## Question

**Why do the D and 2D Raman lines of graphene move with the laser energy, and why does 2D move twice as fast?**

I have a graphene sheet on hexagonal boron nitride and describe its bands by Dirac cones with a renormalised velocity $v$. I would like to see how the laser energy $E_L$ picks out one phonon wavevector, how the slopes $d\omega_D/dE_L$ and $d\omega_{2D}/dE_L$ follow from it, and what the renormalised velocity does to them.

## Answer

With the phonon energy neglected against $E_L$, the resonance selects a phonon displaced from the zone corner by $q=E_L/(\hbar v)$, so that

$$\frac{d\omega_D}{dE_L}=\frac{1}{\hbar v}\frac{d\omega}{dq},\qquad \frac{d\omega_{2D}}{dE_L}=\frac{2}{\hbar v}\frac{d\omega}{dq}.$$

The work lies in showing why this $q$ is selected, since two circles of resonant states can be connected by many wavevectors.

### Premises and conventions

1. **Electrons.** Near each corner $K$ and $K'=-K$ the bands are $\pm\hbar v|\mathbf k|$, with $\mathbf k$ measured from that corner. A basis is chosen in which both cones have the Hamiltonian $\hbar v\,\boldsymbol\sigma\cdot\mathbf k$. The boron nitride enters through the constant $v$ alone: the model has no gap, no superlattice potential and no electron–hole binding.
2. **Phonons.** One branch near the corner has frequency $\omega(q)$, where $q$ is the distance from the corner, and slope $s=d\omega/dq>0$. Phonons of opposite wavevector have equal frequency.
3. **Scattering.** The phonon and the defect both transfer carriers between valleys. Each acts as $\sigma_z$ times a valley flip, with constant strength. Defect scattering is elastic.
4. **Light.** The photon wavevector is set to zero, and phonons are emitted, not absorbed.
5. **Resonance.** Every intermediate state has the same broadening $\gamma>0$. Both $\gamma$ and $\hbar\omega$ are small compared with $E_L$, and the leading resonant term is kept.

The D process has one phonon and one defect scattering event. The 2D process has two phonons of opposite wavevector. The Raman shifts are therefore $\omega_D=\omega$ and $\omega_{2D}=2\omega$. A line's position means the frequency at which the leading resonant factor of the intensity is largest.

### Step 1: the intermediate energies

Light creates an electron and a hole at $\mathbf k$. Consider first the terms in which each carrier scatters once, to $\mathbf k'$ in the other valley, before they recombine.

When an electron passes from $K+\mathbf k$ to $K'+\mathbf k'$, it gives up the wavevector $K-K'+\mathbf k-\mathbf k'$. Because $K-K'=K+K$ and $K+K+K$ is a reciprocal lattice vector, $K-K'$ is equivalent to the corner $-K$. The displacement from the corner is thus

$$\mathbf q=\mathbf k-\mathbf k'.$$

Write $u=|\mathbf k|$ and $w=|\mathbf k'|$. The three intermediate pair energies are

$$2\hbar v u,\qquad \hbar v(u+w),\qquad 2\hbar v w .$$

The middle one is the same whichever carrier scatters first. It is therefore useful to introduce

$$p=u+w,\qquad r=u-w .$$

The triangle with sides $u$, $w$ and $q$ requires $p\ge q$ and $|r|\le q$.

### Step 2: the weight of each configuration

Let $\theta$ be the angle between $\mathbf k$ and $\mathbf k'$. From $q^2=u^2+w^2-2uw\cos\theta$ we get

$$p^2-q^2=2uw(1+\cos\theta),\qquad q^2-r^2=2uw(1-\cos\theta).$$

Their product gives

$$uw|\sin\theta|=\tfrac12\sqrt{(p^2-q^2)(q^2-r^2)} .$$

At fixed $\mathbf q$, the gradients of $u$ and $w$ with respect to $\mathbf k$ are the unit vectors along $\mathbf k$ and $\mathbf k'$. Hence $du\,dw=|\sin\theta|\,d^2k$. With $du\,dw=\tfrac12\,dp\,dr$, each half-plane on either side of $\mathbf q$ has

$$d^2k=\frac{uw\;dp\,dr}{\sqrt{(p^2-q^2)(q^2-r^2)}} .$$

Now the couplings. A conduction state whose wavevector points along the angle $\varphi$ has the spinor $(e^{-i\varphi/2},e^{i\varphi/2})/\sqrt2$. Therefore

$$\langle\varphi'|\sigma_z|\varphi\rangle=i\sin\frac{\varphi'-\varphi}{2}.$$

The valence spinor is $\sigma_z$ times the conduction spinor, so it gives the same matrix element. For the hole, the valence electron moves the other way, from $\mathbf k'$ to $\mathbf k$. The product of the two elements is consequently

$$\sin^2\frac\theta2=\frac{q^2-r^2}{4uw}.$$

Multiplying this by the area element leaves

$$\frac14\sqrt{\frac{q^2-r^2}{p^2-q^2}}\;dp\,dr .$$

The inverse square root at $|r|=q$, which belongs to parallel $\mathbf k$ and $\mathbf k'$, has cancelled. The one at $p=q$, which belongs to antiparallel $\mathbf k$ and $\mathbf k'$, has survived.

### Step 3: the resonant denominators

Set $\eta=\gamma/(\hbar v)$ and define, for $n=0$ or $1$,

$$p_n=\frac{E_L-n\hbar\omega}{\hbar v},\qquad z_n=p_n-p+i\eta .$$

Here $n$ is the number of phonons emitted before the middle state. If $N$ phonons are emitted in total, the first and last denominators, divided by $\hbar v$, are $A-r$ and $C+r$, with

$$A=\frac{E_L}{\hbar v}-p+i\eta,\qquad C=\frac{E_L-N\hbar\omega}{\hbar v}-p+i\eta .$$

Their poles in $r$ lie at $A$, above the real axis, and at $-C$, below it. Near resonance both poles are close to $r=0$ on the scale of $q$, so the smooth weight can be taken at $r=0$. Extending the integral to the whole real line adds a part that stays bounded at resonance. Closing the contour above gives

$$\int_{-\infty}^{\infty}\frac{dr}{(A-r)(C+r)}=-\frac{2\pi i}{A+C}.$$

Next, add the two time orders.

- **2D:** $N=2$, and one phonon precedes the middle state in either order. Thus $A+C=2z_1$, and the middle denominators contribute $2/z_1$. The product is $-2\pi i/z_1^2$.
- **D:** $N=1$, and the defect event may come before or after the phonon. Thus $A+C=z_0+z_1$, and the middle denominators contribute $1/z_0+1/z_1=(z_0+z_1)/(z_0z_1)$. The product is $-2\pi i/(z_0z_1)$.

### Step 4: the selected wavevector

One integral remains, over $p$ from $q$ upwards. Put $y=p-q$ and $b_n=q-p_n-i\eta$, so that $z_n=-(y+b_n)$. Near the lower limit, $\sqrt{p^2-q^2}$ becomes $\sqrt{2qy}$ to leading order. Partial fractions and $\int_0^\infty dy\,y^{-1/2}/(y+b)=\pi/\sqrt b$, with the principal root, give

$$\int_0^\infty\frac{dy}{\sqrt y\,(y+b_0)(y+b_1)}=\frac{\pi}{\sqrt{b_0}\sqrt{b_1}\,(\sqrt{b_0}+\sqrt{b_1})}.$$

This is the resonant factor of the D amplitude. For 2D, replace $b_0$ by $b_1$ to obtain $\pi/(2b_1^{3/2})$. The 2D intensity then contains

$$\frac{1}{|b_1|^3}=\frac{1}{\left[(q-p_1)^2+\eta^2\right]^{3/2}},$$

which is largest at $q=p_1$. The sum over phonons of a given frequency multiplies it by a factor proportional to $q/s$, which is smooth on the scale $\eta$ and leaves the leading position unchanged.

For D, the factor grows without bound as $\eta\to0$ at two places, $q=p_0$ and $q=p_1$. They differ by $\omega/v$. When the phonon energy is neglected, $b_0=b_1$ and they merge into one maximum. Both lines then select

$$\boxed{\,q=\frac{E_L}{\hbar v}\,}$$

This agrees with the geometry: light creates carriers at radius $E_L/(2\hbar v)$, and backscattering across the cone spans twice that radius.

**What about terms in which one carrier scatters twice?** Their first and last denominators both depend on $p+r$, so their poles in $r$ lie on the same side of the real axis. The path of the $r$ integral can be moved away from both poles, and that integral stays bounded. A single middle denominator is left, which gives a growth of $|b_n|^{-1/2}$ in the amplitude. This is weaker than the $|b|^{-3/2}$ above and occurs at the same $p_n$.

### Step 5: from wavevector to line slope

Keep the phonon energy for a moment. The selected wavevector satisfies

$$\hbar v\,q=E_L-n\hbar\,\omega(q).$$

Differentiating with respect to $E_L$ gives $\hbar(v+ns)\,dq/dE_L=1$, and therefore

$$\frac{d\omega}{dE_L}=s\,\frac{dq}{dE_L}=\frac{s}{\hbar(v+ns)} .$$

For 2D, $n=1$ and the shift is $2\omega$. For D, $n=0$ and $n=1$ mark the two resonant edges. Neglecting the phonon energy means setting $n=0$ in the resonance condition, which yields

$$\boxed{\,\frac{d\omega_D}{dE_L}=\frac{1}{\hbar v}\frac{d\omega}{dq},\qquad \frac{d\omega_{2D}}{dE_L}=2\,\frac{d\omega_D}{dE_L}\,}$$

with the phonon slope taken at $q=E_L/(\hbar v)$. The factor 2 arises because both lines probe the same phonon, while 2D counts its frequency twice.

Multiplying the first result by $\hbar$ gives a dimensionless form:

$$\frac{d(\hbar\omega_D)}{dE_L}=\frac{s}{v}.$$

The D slope is the ratio of the phonon group velocity to the electron velocity. At a fixed phonon slope $s$, a larger $v$ makes both lines less dispersive.

### Numerical illustration: graphene on hexagonal boron nitride

Take a model sheet with an assumed renormalised velocity $v=$ 1.1 × 10⁶ m/s. For the phonon, use the linear branch $\omega(q)=\omega_K+sq$, with an assumed slope $s=$ 7000 m/s and an assumed corner wavenumber $\tilde\nu_K=\omega_K/(2\pi c)=$ 1230 cm⁻¹. The numbers below belong to this model.

In wavenumbers, $\tilde\nu=\omega/(2\pi c)$, the boxed slopes become

$$\frac{d\tilde\nu_D}{dE_L}=\frac{s}{v\,hc},\qquad \frac{d\tilde\nu_{2D}}{dE_L}=\frac{2s}{v\,hc}.$$

They evaluate to **51.3 cm⁻¹/eV for D** and **103 cm⁻¹/eV for 2D**.

For the linear branch the resonance condition can be solved with the phonon energy retained:

$$\tilde\nu_n=\frac{\tilde\nu_K+\dfrac{s}{v}\dfrac{E_L}{hc}}{1+n\,s/v}.$$

The table lists the selected wavevector with the phonon energy neglected ($q=p_0$) and retained ($q=p_1$), the two D edges, and the 2D position $2\tilde\nu_1$.

| $E_L$ (eV) | $p_0$ (nm⁻¹) | $p_1$ (nm⁻¹) | D edge, $n=0$ (cm⁻¹) | D edge, $n=1$ (cm⁻¹) | 2D (cm⁻¹) |
|---|---|---|---|---|---|
| 1.96 | 2.71 | 2.48 | 1330.6 | 1322.2 | 2644.4 |
| 2.33 | 3.22 | 2.99 | 1349.6 | 1341.1 | 2682.1 |
| 2.54 | 3.51 | 3.28 | 1360.4 | 1351.8 | 2703.5 |

With the phonon energy retained, the 2D slope is 102.0 cm⁻¹/eV, compared with 102.7 cm⁻¹/eV when it is neglected. The ratio is $1/(1+s/v)=$ 0.9937.

To isolate the renormalisation, replace $v$ by an assumed bare velocity of 9 × 10⁵ m/s and keep $s$ fixed. The D slope with the phonon energy neglected would then be 62.7 cm⁻¹/eV. The renormalised cone multiplies this by the velocity ratio 0.818, which gives the 51.3 cm⁻¹/eV found above; the 2D slope is reduced by the same factor.

For the same increase in laser energy, the 2D line moves twice as far as the D line, and both move less with the renormalised velocity than with the bare one. The figure plots these increases in Raman shift with the phonon energy neglected, for $v=$ 1.1 × 10⁶ m/s and 9 × 10⁵ m/s at the fixed phonon slope $s=$ 7000 m/s.

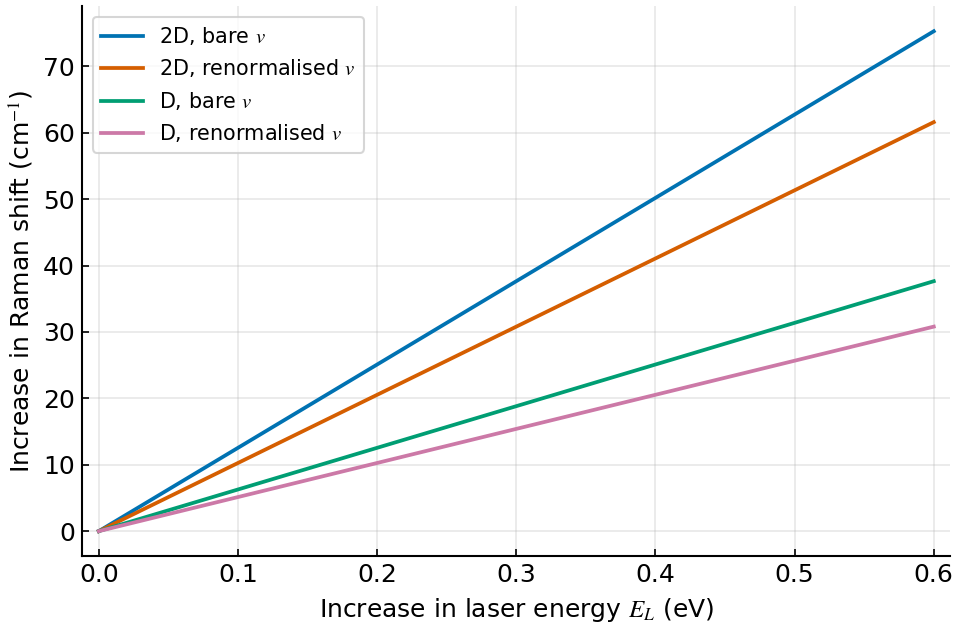

